A single electron on two equivalent sites has nobody to interact with. Its exact ionization energy is therefore $I=t$, the hopping energy, whatever the on-site interaction $U$, and its removal spectrum is one peak. One-shot GW with RPA screening and a spin-independent interaction gives something else for this Hubbard dimer, because the electron is screened by its own density response. The ionization energy is too large, and a fraction $1-Z$ of the electron appears in a second, false removal peak.

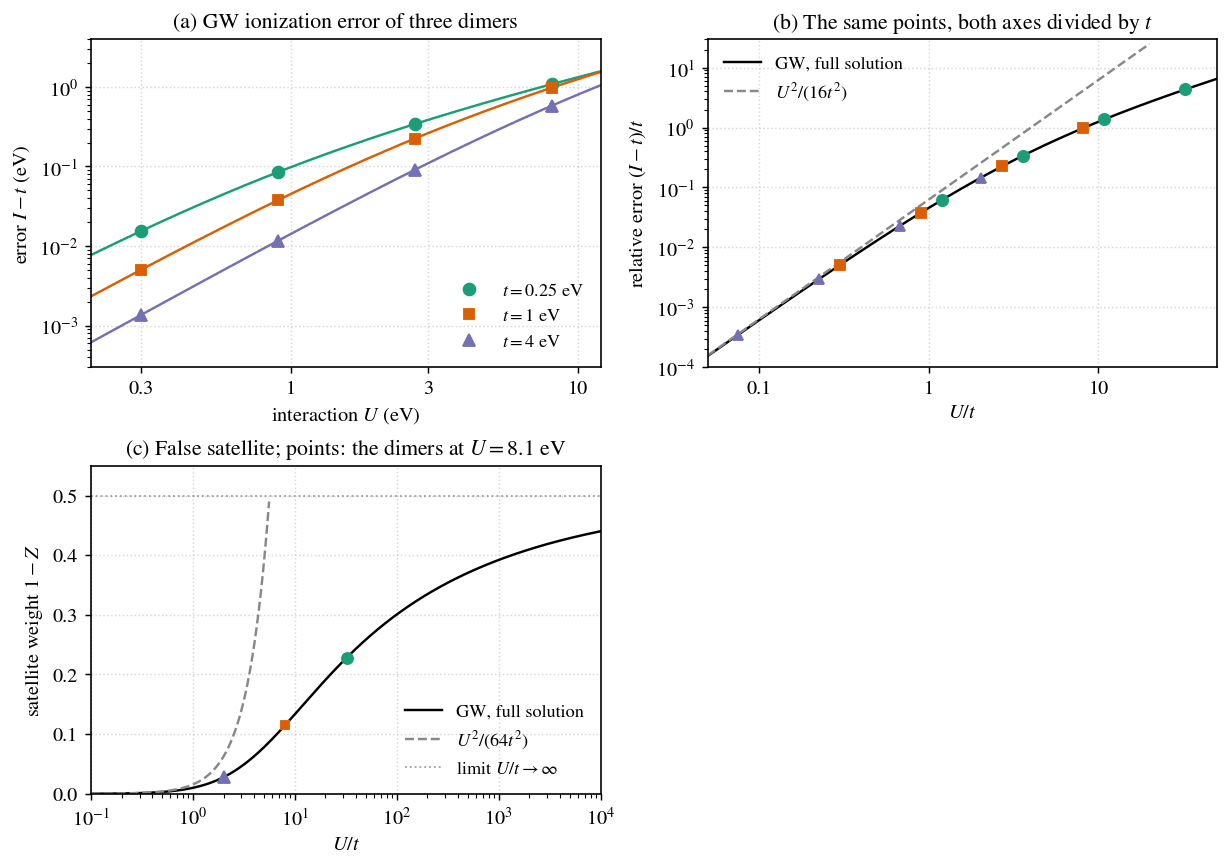

**1. A fourth dimer has $t=2$ eV and $U=5.4$ eV. What is its GW ionization error?**

The model contains only two energies, so the error must have the form

$$I-t=t\,f(U/t),$$

with one function $f$ for all dimers. This is why the three curves of panel (a) become one in panel (b). The new dimer has $U/t=2.7$, a ratio already occupied by an orange square. Read that square's height in (b) and multiply by 2 eV: the error is a little under half an electronvolt.

**2. At $U=0.3$ eV, each step from blue to orange to teal divides $t$ by four. Does the error grow fourfold each time?**

The weak-coupling law $I-t\simeq U^2/(16t)$ says so. In panel (a) the first step comes close, but the second is only about a factor of three. Panel (b) shows why: the leftmost teal point, at $U/t=1.2$, already lies visibly below the dashed line.

The shortfall can be estimated. The self-energy pushes the occupied level down by roughly $A/(h+2t)$, where

$$h=\sqrt{4t^2+2tU},\qquad A=\frac{U^2t}{2h}$$

are the RPA screening energy and the coupling strength. The weak-coupling law sets $h=2t$. At $U/t=1.2$, however, $h=2.53t$. This reduces $A$ by a factor $2/2.53=0.79$ and the remaining fraction by $4/4.53=0.88$, together 0.70. The dashed line gives $1.2^2/16=0.09$ here, so the corrected estimate is 0.063, in agreement with the teal point. The stiffer RPA response thus accounts for nearly all of the bend at this point.

**3. The teal and orange curves draw together at the right edge of panel (a). Do they cross, and is there a largest error for a given $U$?**

Let $s$ be the logarithmic slope of the black curve in (b), counted in decades of height per decade of $U/t$. The scaling form then gives, at fixed $U$,

$$\frac{\partial\ln(I-t)}{\partial\ln t}=1-s.$$

On the left $s=2$, and a smaller hopping means a larger error. Where $s=1$, the error stops depending on $t$. At strong coupling $f\propto(U/t)^{3/4}$, so $s$ falls below one and the order reverses: the dimer with the *larger* hopping has the larger error. The curves must cross, and the full solution puts the teal–orange crossing between 13 and 14 eV, just outside the frame.

To locate $s=1$, compare the last two teal points in (b). Their $U/t$ values differ by a factor of three, and their heights by only slightly more, so the turning point is near. The closed form, with $u=U/t$,

$$f(u)=\tfrac12\left[\sqrt{(\bar h+2)^2+2u^2/\bar h}-\bar h-2\right],\qquad \bar h=\sqrt{4+2u},$$

puts it at $u\approx26$, where $f/u=0.134$. Hence, for every hopping,

$$I-t\lesssim0.134\,U .$$

This ceiling belongs to the symmetric dimer. Unequal site energies add another term to the self-energy, which can even reverse the sign of the error.

**4. Pull the teal dimer apart at constant $U=8.1$ eV until $t=0.025$ eV. Does GW get better or worse?**

The ratio rises to $U/t=324$. The teal dimer, at 32.4, was already just past the turning point, so the error in electronvolts must now fall. The closed form gives $f(324)=33.6$, hence $I-t=0.84$ eV. That is below both the teal and the orange marker at 8.1 eV in panel (a). In the limit $t\to0$ the error vanishes as $t^{1/4}U^{3/4}$.

Panel (c) tells the opposite story. Follow the black curve from the teal point one decade to the right: the false weight increases by about half and is still heading for the dotted line.

That weight has a meaning beyond the spectrum. It is the part of the electron that GW places in the antibonding orbital, so the coherence between the sites is

$$2\langle c_1^\dagger c_2\rangle=Z-(1-Z)=1-2(1-Z),$$

where $c_i$ removes the spin-up electron from site $i$. The exact value is 1 at every $t>0$. Insert your two readings from (c): the teal dimer retains slightly more than half of this coherence, and the stretched one about 0.3. At the dotted line nothing is left.

The density is no warning, since it remains one half on each site by symmetry. Stretching therefore repairs the ionization energy on an absolute scale while it destroys the one-electron bond in the density matrix.